# Indium shift of InGaAs between masks on InP

## Problem

A layer of $\mathrm{In}_{x}\mathrm{Ga}_{1-x}\mathrm{As}$ grows on a masked InP substrate. In the open field, far from the masks, the indium fraction of the metal sublattice is $x=0.53$. The total flux of metal atoms built into the crystal there is $J=6\ \mathrm{nm^{-2}\,s^{-1}}$.

The growth enhancement $E_i$ of metal $i$ is its incorporated flux at the centre of the gap between the masks, divided by its incorporated flux in the open field. The given values are $E_{\mathrm{In}}=1.8$ and $E_{\mathrm{Ga}}=1.5$.

Premises:

- The fluxes are constant in time.
- Every incorporated In or Ga atom stays on a metal site at the place where it was built in, and no other metal is present.
- The enhancements keep their values when the In/Ga ratio of the feed is changed.

Find:

1. the indium fraction $x'$ at the gap centre and the shift $\Delta x=x'-x$;
2. the small-difference estimate of the shift, using the arithmetic mean of the two enhancements, and its relative error;
3. the open-field fraction $x_0$ that places $x'=0.53$ at the gap centre.

## Result

$$x'=\frac{xE_{\mathrm{In}}}{xE_{\mathrm{In}}+(1-x)E_{\mathrm{Ga}}},\qquad
\Delta x=\frac{x(1-x)(E_{\mathrm{In}}-E_{\mathrm{Ga}})}{E_w},$$

$$E_w=xE_{\mathrm{In}}+(1-x)E_{\mathrm{Ga}}.$$

With the composition-weighted mean $E_w$, the shift formula holds for any size of the difference. With the arithmetic mean $\bar E=(E_{\mathrm{In}}+E_{\mathrm{Ga}})/2$ in place of $E_w$, it holds to first order in the difference.

| Quantity | Value |
|---|---|
| Gap fraction $x'$ | 0.5750 |
| Shift $\Delta x$ | 0.0450 |
| Estimate with $\bar E$ | 0.0453 |
| Open-field fraction $x_0$ for the target | 0.4845 |

## Solution

### Derivation

In the open field the incorporated fluxes are $J_{\mathrm{In}}=xJ$ and $J_{\mathrm{Ga}}=(1-x)J$. At the gap centre they become

$$J'_{\mathrm{In}}=E_{\mathrm{In}}\,xJ,\qquad J'_{\mathrm{Ga}}=E_{\mathrm{Ga}}(1-x)J.$$

During a time $t$, an area $S$ receives $J'_{\mathrm{In}}St$ indium atoms and $J'_{\mathrm{Ga}}St$ gallium atoms. All of them stay on metal sites, so

$$x'=\frac{J'_{\mathrm{In}}}{J'_{\mathrm{In}}+J'_{\mathrm{Ga}}}=\frac{xE_{\mathrm{In}}}{E_w}.$$

The factors $J$, $S$ and $t$ cancel. The total metal flux rises by the factor $E_w$. Subtracting $x$ gives

$$\Delta x=\frac{x(E_{\mathrm{In}}-E_w)}{E_w},\qquad E_{\mathrm{In}}-E_w=(1-x)(E_{\mathrm{In}}-E_{\mathrm{Ga}}),$$

which is the stated shift.

For the estimate, write $\delta=E_{\mathrm{In}}-E_{\mathrm{Ga}}$. Then $E_w=\bar E+(x-\tfrac12)\delta$, and the estimate $\Delta x_{\mathrm{est}}=x(1-x)\delta/\bar E$ satisfies, for $\delta\neq0$ and $0<x<1$,

$$\frac{\Delta x_{\mathrm{est}}}{\Delta x}-1=\frac{E_w}{\bar E}-1=\frac{(x-\tfrac12)\,\delta}{\bar E}.$$

The relative error is linear in $\delta$ at fixed $\bar E$, so the absolute error is of second order. At $x=\tfrac12$ the error vanishes.

### Part 1: gap composition

The open-field fluxes are

$$J_{\mathrm{In}}=3.18\ \mathrm{nm^{-2}\,s^{-1}},\qquad J_{\mathrm{Ga}}=2.82\ \mathrm{nm^{-2}\,s^{-1}}.$$

Multiplication by the enhancements gives

$$J'_{\mathrm{In}}=5.724\ \mathrm{nm^{-2}\,s^{-1}},\qquad J'_{\mathrm{Ga}}=4.230\ \mathrm{nm^{-2}\,s^{-1}}.$$

Their sum is $9.954\ \mathrm{nm^{-2}\,s^{-1}}$, so $E_w=1.659$. The flux units cancel in the ratio, and $x'=0.5750$. The shift is $\Delta x=0.0450$: the gap is richer in indium than the open field because $E_{\mathrm{In}}>E_{\mathrm{Ga}}$.

### Part 2: small-difference estimate

Here $\delta=0.30$ and $\bar E=1.65$, both dimensionless. The estimate is $\Delta x_{\mathrm{est}}=0.0453$. Its relative error is 0.55 %.

The estimate runs below the full shift on the gallium-rich side and above it on the indium-rich side, and the two curves cross at $x=\tfrac12$, close to the given composition. Both shifts are plotted against the open-field fraction $x$, with $E_{\mathrm{In}}=1.8$ and $E_{\mathrm{Ga}}=1.5$ held fixed.

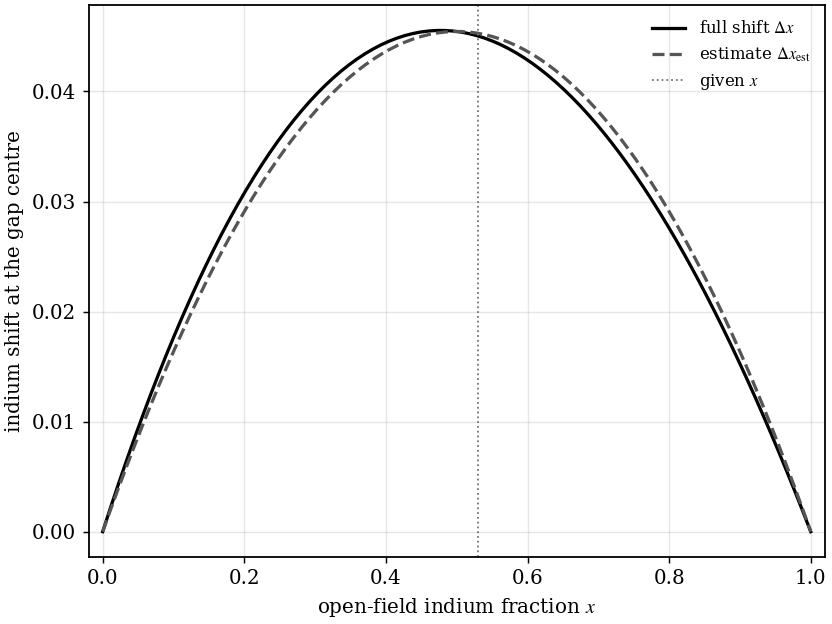

### Part 3: corrected open field

Dividing the two gap fluxes gives

$$\frac{x'}{1-x'}=\frac{E_{\mathrm{In}}}{E_{\mathrm{Ga}}}\,\frac{x}{1-x}.$$

Solving for the open-field fraction exchanges the two enhancements:

$$x_0=\frac{x'E_{\mathrm{Ga}}}{x'E_{\mathrm{Ga}}+(1-x')E_{\mathrm{In}}}.$$

With the target $x'=0.53$, this gives $x_0=0.4845$. At unchanged total open-field flux $J$, the gap then receives $5.232\ \mathrm{nm^{-2}\,s^{-1}}$ of indium and $4.640\ \mathrm{nm^{-2}\,s^{-1}}$ of gallium. The indium share of this sum is $0.53$, as required.